## Conventions and claim

I use reciprocal basis vectors with $\mathbf a_i\cdot\mathbf a_j^*=\delta_{ij}$, without a factor $2\pi$. The reflection $hkl$ belongs to $\mathbf g=h\mathbf a^*+k\mathbf b^*+l\mathbf c^*$, of length $g=1/d$. With Bragg's law at fixed wavelength $\lambda$ and $0<\theta<\pi/2$,

$$M\equiv\frac1{d^2}=g^2=\frac{4\sin^2\theta}{\lambda^2}.\tag{1}$$

By the width $\sigma_{2\theta}$ I mean the standard deviation in $2\theta$, in radians, that lattice distortion gives to a powder line. For a Gaussian line the full width at half maximum is $\sqrt{8\ln2}\,\sigma_{2\theta}$.

I want to derive the Stephens form,

$$\operatorname{var}M=\sum_{H+K+L=4}S_{HKL}\,h^Hk^Kl^L,\tag{2}$$

$$\sigma_{2\theta}=\frac{\sqrt{\operatorname{var}M}}{M}\,\tan\theta,\tag{3}$$

and the number of independent $S_{HKL}$ in each Laue class. The exponents are non-negative integers, and each $S_{HKL}$ is the whole coefficient of its monomial, with no multiplicity factor taken out. In (3), $M$ and $\theta$ belong to the mean cell.

## Route 1: statistics of the reciprocal metric

### The quartic

I picture the sample as an ensemble of homogeneous domains. Each has its own cell and gives a sharp line, and their intensities add. In any one domain

$$M=\alpha_1h^2+\alpha_2k^2+\alpha_3l^2+\alpha_4kl+\alpha_5hl+\alpha_6hk=\sum_{i=1}^6\alpha_im_i,$$

with $m=(h^2,k^2,l^2,kl,hl,hk)$. The metric parameters are $\alpha_1=a^{*2}$, $\alpha_2=b^{*2}$, $\alpha_3=c^{*2}$, $\alpha_4=2\mathbf b^*\cdot\mathbf c^*$, $\alpha_5=2\mathbf a^*\cdot\mathbf c^*$ and $\alpha_6=2\mathbf a^*\cdot\mathbf b^*$.

I let the $\alpha_i$ fluctuate with covariance matrix $C_{ij}=\langle\delta\alpha_i\,\delta\alpha_j\rangle$, the same for every reflection. Because $M$ is linear in them, $\delta M=\sum_i m_i\,\delta\alpha_i$ and

$$\operatorname{var}M=\sum_{i,j}C_{ij}\,m_im_j.$$

Each product $m_im_j$ has degree four in the indices, so this is (2). Collecting equal monomials gives

$$\begin{aligned}
S_{400}&=C_{11}, & S_{040}&=C_{22}, & S_{004}&=C_{33},\\
S_{220}&=2C_{12}+C_{66}, & S_{202}&=2C_{13}+C_{55}, & S_{022}&=2C_{23}+C_{44},\\
S_{310}&=2C_{16}, & S_{301}&=2C_{15}, & S_{031}&=2C_{24},\\
S_{130}&=2C_{26}, & S_{103}&=2C_{35}, & S_{013}&=2C_{34},\\
S_{211}&=2C_{14}+2C_{56}, & S_{121}&=2C_{25}+2C_{46}, & S_{112}&=2C_{36}+2C_{45}.
\end{aligned}\tag{4}$$

Each of the 21 distinct covariances appears once, so the 15 coefficients are independent. The widths therefore leave six combinations of the covariances undetermined.

### The angular width

The logarithmic differential of (1) is

$$\frac{\delta M}{M}=2\cot\theta\,\delta\theta=\cot\theta\,\delta(2\theta).$$

To first order, $\delta(2\theta)=\tan\theta\,\delta M/M$. Taking the standard deviation of both sides gives (3).

### Counting by substitution

I require the distribution of cells to be invariant under the Laue group of the mean cell; a single domain may have lower symmetry. The polynomial (2) must then be unchanged by the action of that group on the indices.

- **Triclinic.** Inversion leaves every quartic unchanged, so all 15 coefficients remain.
- **Monoclinic.** The twofold axis along $\mathbf b$ sends $(h,k,l)$ to $(-h,k,-l)$. Then $H+L$ must be even, and so must $K$. The values $K=0,2,4$ allow $5+3+1=9$ monomials.
- **Orthorhombic.** All three exponents must be even. This leaves $h^4,k^4,l^4,h^2k^2,h^2l^2,k^2l^2$, which makes 6.
- **Cubic.** The threefold axis permutes the indices cyclically and joins those six into $h^4+k^4+l^4$ and $h^2k^2+k^2l^2+l^2h^2$. Both are invariant under every permutation and sign change, so both cubic classes have 2.

For an $n$-fold axis along $z$ I change to the Cartesian combinations $w=g_x+ig_y$, $\bar w$ and $g_z$, which are linear in the indices. The rotation multiplies $w^p\bar w^qg_z^r$ by $e^{2\pi i(p-q)/n}$, so a monomial with $p+q+r=4$ survives if $n$ divides $p-q$. The three with $p=q$, namely $|w|^4$, $|w|^2g_z^2$ and $g_z^4$, survive for every $n$.

- **Hexagonal.** Since $|p-q|\le4$, nothing is added for $n=6$, and the count is 3.
- **Tetragonal.** For $n=4$ I gain $\operatorname{Re}w^4$ and $\operatorname{Im}w^4$, so $4/m$ has 5.
- **Trigonal.** For $n=3$ I gain $g_z\operatorname{Re}w^3$ and $g_z\operatorname{Im}w^3$, so $\bar3$ has 5.

A mirror containing the axis can be written $w\to\bar w$, which removes the imaginary parts. Hence $4/mmm$ and $\bar3m$ have 4 each, while $6/mmm$ keeps 3. For $4/mmm$ the form is

$$\operatorname{var}M=S_{400}(h^4+k^4)+S_{004}\,l^4+S_{220}\,h^2k^2+S_{202}(h^2+k^2)\,l^2.\tag{5}$$

## Route 2: moments of the scattered intensity

### The amplitude of a strained grain

Here I start from one coherently scattering grain, in which the cell at lattice point $\mathbf r$ is displaced by a smooth field $\mathbf u(\mathbf r)$ with small gradients. I describe the grain by a real, smooth envelope $f(\mathbf r)$ that vanishes at infinity, with $\int f^2\,d^3r=1$. Angle brackets now mean averages with weight $f^2$.

At scattering vector $\mathbf g+\mathbf s$, a cell contributes the phase factor $\exp[-2\pi i(\mathbf g+\mathbf s)\cdot(\mathbf r+\mathbf u)]$. The product $\mathbf g\cdot\mathbf r$ is an integer, and for $s\ll g$ I drop $\mathbf s\cdot\mathbf u$. Replacing the lattice sum by an integral and dividing out the structure factor gives the kinematic amplitude

$$A(\mathbf s)=\int\Phi(\mathbf r)\,e^{-2\pi i\,\mathbf s\cdot\mathbf r}\,d^3r,\qquad \Phi=f\,e^{-i\varphi},\qquad\varphi=2\pi\,\mathbf g\cdot\mathbf u.$$

By Parseval's theorem $|A|^2$ integrates to one, so I can use it as a distribution of $\mathbf s$.

A powder pattern records the length of the scattering vector. I replace the sphere of constant length by its tangent plane, so that $|\mathbf g+\mathbf s|=g+s_\parallel$, where $s_\parallel$ is the component along $\mathbf e=\mathbf g/g$.

### First and second moments

Multiplying $A$ by $s_\parallel$ corresponds to applying $\partial_\parallel/(2\pi i)$ to $\Phi$, with $\partial_\parallel=\mathbf e\cdot\nabla$. The derivative is

$$\partial_\parallel\Phi=(\partial_\parallel f-if\,\partial_\parallel\varphi)\,e^{-i\varphi}.$$

The integral of $f\,\partial_\parallel f$ vanishes, so Parseval's theorem yields

$$\int s_\parallel|A|^2d^3s=\frac1{2\pi i}\int\Phi^*\partial_\parallel\Phi\,d^3r=-\frac{\langle\partial_\parallel\varphi\rangle}{2\pi},$$

$$\int s_\parallel^2|A|^2d^3s=\frac1{4\pi^2}\int|\partial_\parallel\Phi|^2d^3r=\frac1{4\pi^2}\left[\int(\partial_\parallel f)^2d^3r+\langle(\partial_\parallel\varphi)^2\rangle\right].$$

With repeated Greek indices summed over Cartesian axes fixed in the crystal,

$$\partial_\parallel\varphi=2\pi g\,e_\mu e_\nu\,\partial_\nu u_\mu=2\pi g\,\varepsilon_\parallel,\qquad\varepsilon_\parallel=e_\mu e_\nu\varepsilon_{\mu\nu}.$$

Here $\varepsilon_{\mu\nu}=\tfrac12(\partial_\mu u_\nu+\partial_\nu u_\mu)$ is the strain, positive in extension. Local rotations drop out because $e_\mu e_\nu$ is symmetric. The centroid thus lies at $s_\parallel=-g\langle\varepsilon_\parallel\rangle$, and

$$\operatorname{var}s_\parallel=\frac1{4\pi^2}\int(\partial_\parallel f)^2d^3r+g^2\operatorname{var}\varepsilon_\parallel.\tag{6}$$

The first term is the size broadening. It is the same for all orders of a reflection, while the second grows as $g^2$, so two orders separate them. From here on I keep the strain term. Intensities of different grains add, so for a powder I extend the averages over the grains as well.

### Quartic and width

To first order in $s_\parallel$, the squared length of the scattering vector changes by $\delta M=2g\,s_\parallel$. With $\Gamma_{\mu\nu\rho\tau}=\operatorname{cov}(\varepsilon_{\mu\nu},\varepsilon_{\rho\tau})$, the strain term of (6) gives

$$\operatorname{var}M=4g^4\operatorname{var}\varepsilon_\parallel=4\,\Gamma_{\mu\nu\rho\tau}\,g_\mu g_\nu g_\rho g_\tau.\tag{7}$$

Each $g_\mu$ is linear in $h,k,l$, so (7) is a homogeneous quartic in the indices, which is (2).

Differentiating $2\sin\theta/\lambda=g+s_\parallel$ gives $\delta(2\theta)=\lambda s_\parallel/\cos\theta=2\tan\theta\,s_\parallel/g$. Therefore

$$\sigma_{2\theta}=2\tan\theta\,\sqrt{\operatorname{var}\varepsilon_\parallel}.\tag{8}$$

By (7), $2\sqrt{\operatorname{var}\varepsilon_\parallel}=\sqrt{\operatorname{var}M}/M$, so (8) is (3).

### Counting by characters

I take the strain statistics to be invariant under the Laue group and count the invariant quartics without constructing them. Under rotations, the homogeneous quartics in $\mathbf g$ split into spherical harmonics of degrees 0, 2 and 4, multiplied by $g^4$. A rotation by $\omega$ has character $1+2\sum_{m=1}^j\cos m\omega$ in degree $j$. The three degrees add up to

$$\chi(\omega)=3+4\cos\omega+4\cos2\omega+2\cos3\omega+2\cos4\omega.$$

This gives $\chi(0)=15$, $\chi(\pi)=3$, $\chi(\pi/2)=1$ and $\chi(2\pi/3)=\chi(\pi/3)=0$.

By character orthogonality, the number of invariants is the group average of $\chi$. Inversion acts trivially on quartics, so I average over the subgroup $G$ of proper rotations. If $G$ has $|G|$ elements, among them $N_2$ half turns and $N_4$ quarter turns of either sense, the number of coefficients is

$$N_S=\frac{15+3N_2+N_4}{|G|}.$$

| Laue class | Order of $G$ | $N_2$ | $N_4$ | $N_S$ |
|---|---|---|---|---|
| $\bar1$ | 1 | 0 | 0 | 15 |
| $2/m$ | 2 | 1 | 0 | 9 |
| $mmm$ | 4 | 3 | 0 | 6 |
| $4/m$ | 4 | 1 | 2 | 5 |
| $4/mmm$ | 8 | 5 | 2 | 4 |
| $\bar3$ | 3 | 0 | 0 | 5 |
| $\bar3m$ | 6 | 3 | 0 | 4 |
| $6/m$ | 6 | 1 | 0 | 3 |
| $6/mmm$ | 12 | 7 | 0 | 3 |
| $m\bar3$ | 12 | 3 | 0 | 2 |
| $m\bar3m$ | 24 | 9 | 6 | 2 |

Every entry agrees with the count by substitution.

## Both routes for PbTiO₃ with fluctuating $c/a$

For tetragonal PbTiO₃ I take $a$ = 3.904 Å and $c$ = 4.152 Å (compiled values at 300 K, listed by Wikipedia), and I choose $\lambda$ = 1.54 Å. In my model each grain is homogeneous and stays tetragonal, so the statistics have the symmetry $4/mmm$.

I let $\eta=\delta\ln(c/a)$ and $v=\delta\ln(a^2c)$ be independent Gaussian variables of zero mean, with assumed standard deviations $\sigma_\eta$ = 0.002 and $\sigma_v$ = 0.001. The coefficients and widths below are therefore those of the model. Solving $\eta=\varepsilon_c-\varepsilon_a$ and $v=2\varepsilon_a+\varepsilon_c$ for the axial strains gives

$$\varepsilon_a=\frac{v-\eta}{3},\qquad\varepsilon_c=\frac{v+2\eta}{3}.$$

**By route 1.** Here $M=(h^2+k^2)/a^2+l^2/c^2$. To first order $\delta\alpha_1=\delta\alpha_2=-2\varepsilon_a/a^2$ and $\delta\alpha_3=-2\varepsilon_c/c^2$, and the other three parameters stay zero. Equation (4) gives

$$S_{400}=\frac{4(\sigma_v^2+\sigma_\eta^2)}{9a^4},\qquad S_{004}=\frac{4(\sigma_v^2+4\sigma_\eta^2)}{9c^4},\qquad S_{202}=\frac{8(\sigma_v^2-2\sigma_\eta^2)}{9a^2c^2},$$

together with $S_{220}=2S_{400}$. The values are $S_{400}$ = 9.57 × 10⁻⁹ Å⁻⁴, $S_{004}$ = 2.54 × 10⁻⁸ Å⁻⁴ and $S_{202}$ = −2.37 × 10⁻⁸ Å⁻⁴. The last is negative because $a$ and $c$ are anticorrelated when $2\sigma_\eta^2>\sigma_v^2$.

For general $4/mmm$ statistics, (4) gives $S_{220}-2S_{400}=\operatorname{var}\alpha_6-\operatorname{var}(\alpha_1-\alpha_2)$. Both variances vanish when every cell stays tetragonal, which is why $S_{220}=2S_{400}$ in my model. In this model of tetragonal cells, the spread of $c/a$ can be recovered from $S_{400}$, $S_{004}$ and $S_{202}$:

$$\sigma_\eta^2=\operatorname{var}(\varepsilon_c-\varepsilon_a)=\tfrac14\left(c^4S_{004}+a^4S_{400}-a^2c^2S_{202}\right).$$

**By route 2.** Let $\psi$ be the angle between $\mathbf g$ and the $c$ axis, so that $\cos^2\psi=l^2/(c^2M)$. Then $\varepsilon_\parallel=\varepsilon_a\sin^2\psi+\varepsilon_c\cos^2\psi=v/3+\eta(\cos^2\psi-\tfrac13)$, and

$$\operatorname{var}\varepsilon_\parallel=\frac{\sigma_v^2}{9}+\sigma_\eta^2\left(\cos^2\psi-\tfrac13\right)^2.\tag{9}$$

Multiplying (9) by $4M^2$ and expanding reproduces (5) with the coefficients of route 1. On the cone $\cos^2\psi=1/3$, at $\psi$ = 54.7°, the fluctuation of $c/a$ gives no broadening to first order.

In the table the strain comes from (9), and the width from (3) and (5).

| $hkl$ | $2\theta$ (degrees) | $\sqrt{\operatorname{var}\varepsilon_\parallel}$ (%) | $\sigma_{2\theta}$ (degrees) |
|---|---|---|---|
| 001 | 21.38 | 0.137 | 0.0297 |
| 100 | 22.75 | 0.0745 | 0.0172 |
| 101 | 31.42 | 0.0430 | 0.0139 |
| 111 | 39.14 | 0.0338 | 0.0138 |
| 002 | 43.54 | 0.137 | 0.0629 |
| 200 | 46.47 | 0.0745 | 0.0367 |

The 002 line is 1.72 times as wide as 200, although it lies at the lower angle. Of the listed reflections, 111 has the smallest strain spread.

The strain spread is largest along $c$, falls to the floor $\sigma_v/3$ set by the volume fluctuation at $\psi$ = 54.7°, and rises again to a lower maximum in the basal plane. I plot the square root of (9) against $\psi$ for $\sigma_\eta$ = 0.002 and $\sigma_v$ = 0.001, together with the spread that each fluctuation would give alone. The points mark the directions of the tabulated reflections, among which 111, at $\psi$ = 56.4°, lies closest to the minimum.

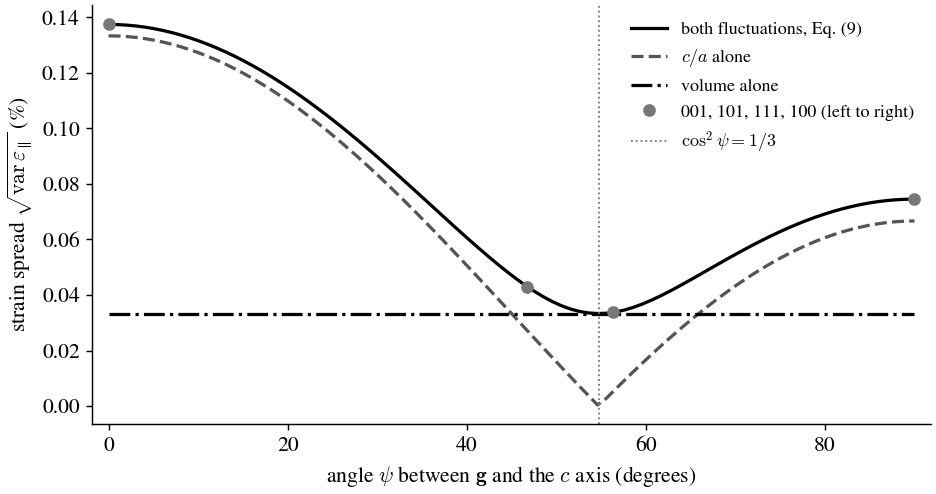

To check the linearisation, I average the unexpanded Bragg angle of 101 over both Gaussians, using a three-point Gauss–Hermite rule for each. The standard deviation is 0.01386°, against 0.01386° from (3).

## What each route assumes

**Route 1** assumes homogeneous domains whose sharp lines add in intensity, and metric parameters with finite second moments. Since $M$ is linear in these parameters, (2) holds for fluctuations of any size. Smallness enters in the step to (3), where Bragg's law is linearised across the line. The route contains no size broadening and no interference between differently strained regions.

**Route 2** assumes kinematic scattering, the same structure factor in every cell, and an envelope and displacement that vary slowly from cell to cell. It needs small displacement gradients and $s\ll g$ from the start, for the amplitude and for the tangent plane. The integral of $(\partial_\parallel f)^2$ must be finite for the size term to be subtracted from (6). The strain may vary within a coherent grain, so this route extends (2) and (3) to continuous strain fields.

**Both routes** assume that every reflection samples the same distribution of distortions, expressed in crystal axes, and that intensity factors are constant across a line. The reduced counts need this distribution to have the Laue symmetry of the mean cell. Neither derivation assumes a Gaussian distribution: (2) and (3) fix the second moment of the line, and converting it to a full width at half maximum takes a line shape as a further premise.